Dear colleague,

The equivalent conductance you plot against the square root of concentration has a limiting slope with two parts. One is a field from each ion's distorted atmosphere; the other is a solvent flow driven by that atmosphere. I derive both below for a salt with one kind of cation and one kind of anion, and then put in numbers for a model of Na₂SO₄ in water.

## Premises and conventions

1. The solvent is a continuum of permittivity $\varepsilon$ and viscosity $\eta$, incompressible and in slow (Stokes) flow. The salt is fully dissociated into point ions.
2. An ion of species $i$ has signed charge $e_i=z_ie$ and number density $n_i$. Under a force $\mathbf F$ it drifts relative to the local solvent at $\omega_i\mathbf F$, and passes that force on to the solvent.
3. The applied field $\mathbf E$ is uniform, steady and weak, so I keep terms up to first order in $\mathbf E$.
4. Pair correlations, and the potentials and flows that go with them, are small. I drop products of two such quantities. The mean force on an ion near another one follows from the mean potential.

I write $a=|z_+|e$ and $b=|z_-|e$. Electroneutrality then reads $n_+a=n_-b\equiv\rho$. With $g=1/(\varepsilon k_BT)$, the Debye parameter is

$$\kappa^2=g\,(n_+a^2+n_-b^2)=g\rho(a+b).$$

## The pair equation

Let $\mathbf r$ point from an ion $j$ to an ion $i$, and write the pair density as $n_jn_i[1+h_{ji}(\mathbf r)]$. Exchanging the labels reverses $\mathbf r$, so $h_{ij}(-\mathbf r)=h_{ji}(\mathbf r)$. The mean potential $\psi_j$ around ion $j$ obeys Poisson's equation,

$$-\varepsilon\nabla^2\psi_j(\mathbf r)=e_j\delta(\mathbf r)+\sum_k n_ke_kh_{jk}(\mathbf r).$$

Ion $i$ feels the applied field, the field of $j$ with its atmosphere, and a thermal force. To the order kept, its flux divided by $n_jn_i$ is

$$\omega_i\left[e_i\mathbf E(1+h_{ji})-e_i\nabla\psi_j(\mathbf r)-k_BT\nabla h_{ji}\right].$$

Two further contributions drop out of the continuity equation. The force on $i$ from its own atmosphere is a constant vector at this order, so its divergence is zero. The solvent flow is incompressible, so its divergence is zero too.

Ion $j$ has the corresponding flux with the labels exchanged. Moving $j$ changes $\mathbf r$ in the opposite sense, so in a steady state the divergence of the difference of the two fluxes vanishes:

$$(\omega_ie_i-\omega_je_j)\,\mathbf E\cdot\nabla h_{ji}-\omega_ie_i\nabla^2\psi_j(\mathbf r)-\omega_je_j\nabla^2\psi_i(-\mathbf r)-k_BT(\omega_i+\omega_j)\nabla^2h_{ji}=0 .$$

For two ions of the same species the first term is zero.

## Solving it

I use $\hat f(\mathbf k)=\int f(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r$, so that $\nabla$ becomes $i\mathbf k$. Let $X=\hat h_{+-}$ and $X'=\hat h_{-+}$. I insert Poisson's equation for both potentials and divide by $k_BT$. The like pairs give

$$(k^2+g\rho a)\,\hat h_{++}=g\rho a\,\tfrac12(X+X')-ga^2,$$
$$(k^2+g\rho b)\,\hat h_{--}=g\rho b\,\tfrac12(X+X')-gb^2.$$

The unlike pairs give

$$(D-is)X=(D+is)X'=g\rho\,(\omega_-b\,\hat h_{++}+\omega_+a\,\hat h_{--})+(\omega_++\omega_-)abg,$$

with

$$D=(\omega_++\omega_-)k^2+g\rho(\omega_+a+\omega_-b),\qquad s=\frac{(\omega_+a+\omega_-b)\,\mathbf E\cdot\mathbf k}{k_BT}.$$

**Without a field.** For $s=0$ the solution is

$$\hat h_{++}=-\frac{ga^2}{k^2+\kappa^2},\qquad \hat h_{--}=-\frac{gb^2}{k^2+\kappa^2},\qquad X=X'=X_0=\frac{gab}{k^2+\kappa^2}.$$

To check the unlike pair, put these into its right-hand side, which becomes

$$\frac{abg}{k^2+\kappa^2}\left[(\omega_++\omega_-)(k^2+\kappa^2)-g\rho(\omega_-a+\omega_+b)\right].$$

Since $\kappa^2=g\rho(a+b)$, the square bracket equals $D$, and the expression is $DX_0$, as required. The first like-pair equation holds because $-a^2(k^2+g\rho a)=g\rho a^2b-a^2(k^2+\kappa^2)$. The second follows by exchanging $a$ and $b$.

**First order in the field.** Write $X=X_0+X_1$ and $X'=X_0+X_1'$. The changes in $\hat h_{++}$ and $\hat h_{--}$ are $\tfrac12(X_1+X_1')$ times $g\rho a/(k^2+g\rho a)$ and $g\rho b/(k^2+g\rho b)$. Adding the two unlike-pair equations therefore gives

$$D\,(X_1+X_1')=g\rho\left[\frac{\omega_-b\,g\rho a}{k^2+g\rho a}+\frac{\omega_+a\,g\rho b}{k^2+g\rho b}\right](X_1+X_1').$$

Both fractions multiplying $\omega_-b$ and $\omega_+a$ are below 1 for $k\neq0$, so the factor on the right is smaller than $D$. Hence $X_1+X_1'=0$, and the like-pair correlations do not change at this order. The same argument shows that the field-free solution is unique. What remains is $DX_1=isX_0$.

Now define

$$q=\frac{\omega_+a+\omega_-b}{(a+b)(\omega_++\omega_-)}.$$

Expanding the denominator produces the numerator plus positive terms, so $0<q<1$. With this definition $D=(\omega_++\omega_-)(k^2+q\kappa^2)$, and

$$X_1=C\,\frac{i\mathbf E\cdot\mathbf k}{(k^2+\kappa^2)(k^2+q\kappa^2)},\qquad C=\frac{gab}{k_BT}\,\frac{\omega_+a+\omega_-b}{\omega_++\omega_-}.$$

The function $e^{-\alpha r}/(4\pi r)$ has the transform $1/(k^2+\alpha^2)$. Partial fractions then bring the result back to real space:

$$h^{(1)}_{+-}(\mathbf r)=C\,\mathbf E\cdot\nabla G(r),\qquad G(r)=\frac{e^{-\sqrt q\,\kappa r}-e^{-\kappa r}}{4\pi r\,\kappa^2(1-q)}.$$

## The relaxation field

Put a cation at the origin. The distorted part of its atmosphere consists of anions, with charge density $-\rho h^{(1)}_{+-}=-\rho C E\cos\theta\,G'(r)$, where $\theta$ is measured from $\mathbf E$. A charge at $\mathbf r$ produces at the origin a field directed along $-\mathbf r$ (for positive charge). The component along $\mathbf E$ is therefore

$$\Delta E=-\frac1{4\pi\varepsilon}\int\frac{-\rho CE\cos\theta\,G'(r)}{r^2}\cos\theta\,d^3r=\frac{\rho CE}{3\varepsilon}\int_0^\infty G'(r)\,dr=-\frac{\rho CE}{3\varepsilon}\,G(0).$$

The angular integral of $\cos^2\theta$ supplied $4\pi/3$, and $G$ vanishes at infinity. Expanding the exponentials at small $r$ gives

$$G(0)=\frac{\kappa(1-\sqrt q)}{4\pi\kappa^2(1-q)}=\frac1{4\pi\kappa(1+\sqrt q)}.$$

From the definitions of $C$ and $q$, $\rho C=ab\,q\kappa^2/(k_BT)$. Hence

$$\boxed{\frac{\Delta E}{E}=-\frac{|z_+z_-|\,e^2\kappa}{12\pi\varepsilon k_BT}\,\frac{q}{1+\sqrt q}}$$

An anion at the origin feels the same field. Its distorted atmosphere consists of cations, with charge density $\rho h^{(1)}_{-+}$, and $X_1'=-X_1$ makes this equal to the density used above.

To express $q$ in the quantities you tabulate, let $u_i^0=|z_i|e\,\omega_i$ be the electrical mobility at infinite dilution and $\lambda_i=Fu_i^0$ the equivalent ionic conductance. Then $\omega_i$ is proportional to $\lambda_i/|z_i|$, and

$$q=\frac{|z_+z_-|\,(\lambda_++\lambda_-)}{(|z_+|+|z_-|)\,(|z_+|\lambda_-+|z_-|\lambda_+)}.$$

For $|z_+|=|z_-|$ this is $q=\tfrac12$, whatever the two mobilities are.

## The electrophoretic flow

Keep ion $j$ at the origin. By premise 2, the surrounding ions exert on the solvent the force density

$$\sum_kn_k\left[e_k\mathbf E(1+h_{jk})-e_k\nabla\psi_j-k_BT\nabla h_{jk}\right].$$

Electroneutrality removes the uniform part of the first term and the whole second term. The third term is a gradient, which a pressure balances without causing flow. What is left is $\mathbf E$ times the charge density of the atmosphere. To first order in $\mathbf E$ the field-free correlations suffice for it, and they give

$$\sum_kn_ke_kh_{jk}=-e_j\kappa^2\,\frac{e^{-\kappa r}}{4\pi r}.$$

A point force $\mathbf f$ at distance $r$ produces the Stokes flow $[\mathbf f+\hat{\mathbf r}(\hat{\mathbf r}\cdot\mathbf f)]/(8\pi\eta r)$. Averaged over directions, $\hat{\mathbf r}(\hat{\mathbf r}\cdot\mathbf f)$ becomes $\mathbf f/3$, so the mean flow is $\mathbf f/(6\pi\eta r)$. The solvent velocity at ion $j$ is thus

$$\Delta\mathbf v_j=-\mathbf E\int_0^\infty\frac{e_j\kappa^2e^{-\kappa r}}{4\pi r}\,\frac{4\pi r^2}{6\pi\eta r}\,dr=-\frac{e_j\kappa}{6\pi\eta}\,\mathbf E .$$

It opposes the ion's own drift for either sign of charge.

## The limiting conductance law

The ion drifts in the field $E+\Delta E$ and is carried by the solvent, so its mobility is

$$u_i=u_i^0\left(1+\frac{\Delta E}{E}\right)-\frac{|z_i|e\kappa}{6\pi\eta}.$$

Let $c$ be the concentration of formula units and $\nu=\nu_+|z_+|=\nu_-|z_-|$ the number of equivalents per formula unit, where $\nu_\pm$ are the numbers of ions. Then $\rho=F\nu c$, and the conductivity is $\sigma=\rho(u_++u_-)$. The equivalent conductance is

$$\Lambda=\frac{\sigma}{\nu c}=F(u_++u_-).$$

The Debye parameter becomes $\kappa=\beta\sqrt c$, with

$$\beta=\left[\frac{e^2N_A\,\nu(|z_+|+|z_-|)}{\varepsilon k_BT}\right]^{1/2}.$$

With $\Lambda_0=\lambda_++\lambda_-$, the sum of the two mobilities gives

$$\boxed{\Lambda=\Lambda_0-(B_1\Lambda_0+B_2)\sqrt c}$$

$$B_1=\frac{|z_+z_-|e^2\beta}{12\pi\varepsilon k_BT}\,\frac q{1+\sqrt q},\qquad B_2=\frac{Fe\,(|z_+|+|z_-|)\,\beta}{6\pi\eta}.$$

If you plot against equivalent concentration $\nu c$ instead, divide both coefficients by $\sqrt\nu$.

## Illustration: a model of Na₂SO₄ in water

The charges are $z_+=1$ and $z_-=-2$, so $\nu=2$. The temperature is 298 K and the concentration is $c=$ 1 mol m⁻³, which is the same number of millimoles per litre. The other inputs are assumed parameters of the model:

- relative permittivity 78;
- viscosity 9 × 10⁻⁴ Pa s;
- cation mobility $u_+^0=$ 5 × 10⁻⁴ cm² V⁻¹ s⁻¹;
- anion mobility $u_-^0=$ 8 × 10⁻⁴ cm² V⁻¹ s⁻¹.

They lead to the following values.

| Quantity | Value |
|---|---|
| $\lambda_+$ | 48.2 S cm² per mole of equivalents |
| $\lambda_-$ | 77.2 S cm² per mole of equivalents |
| $\Lambda_0$ | 125 S cm² per mole of equivalents |
| $q$ | 0.481 |
| $1/\kappa$ | 5.53 nm |
| $\Delta E/E$ | −2.46 % |
| $B_1$ | 0.778 (mol/L)$^{-1/2}$ |
| $B_2$ | 156 S cm² per mole of equivalents, times (mol/L)$^{-1/2}$ |

The relaxation field lowers the equivalent conductance by 3.09 S cm² mol⁻¹ and the electrophoretic flow by 4.94 S cm² mol⁻¹, so the flow takes the larger share in this model. The result is

$\Lambda=$ 117 S cm² per mole of equivalents,

or 235 S cm² per mole of formula units.

The square root of concentration, $\sqrt c$, is the horizontal axis of the plot of $\Lambda$ below, with the temperature held at 298 K and the permittivity, viscosity and mobilities at their model values. All three lines start from $\Lambda_0$; the flow alone gives a steeper fall than the relaxation field alone, and the two falls add up to that of the limiting law. The vertical line marks $c=$ 1 mol m⁻³, the concentration used above.

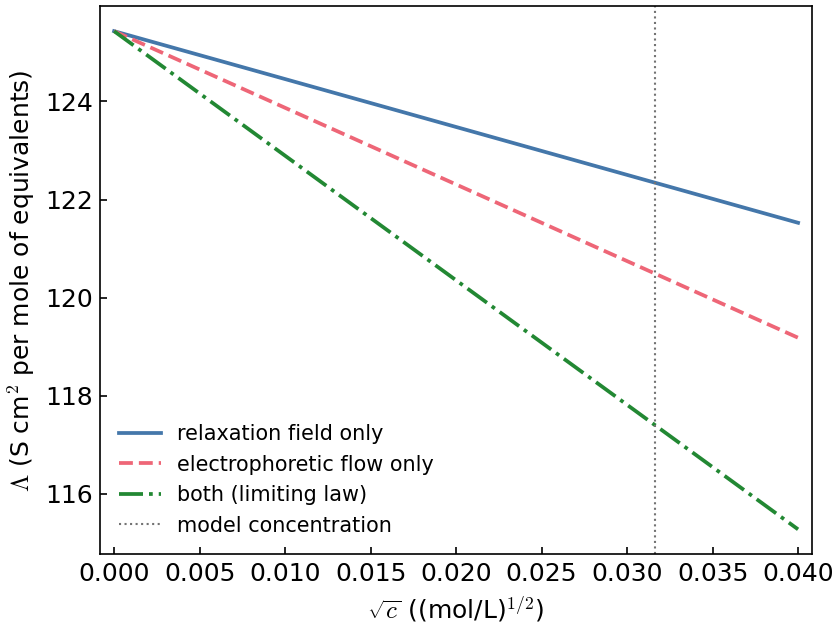

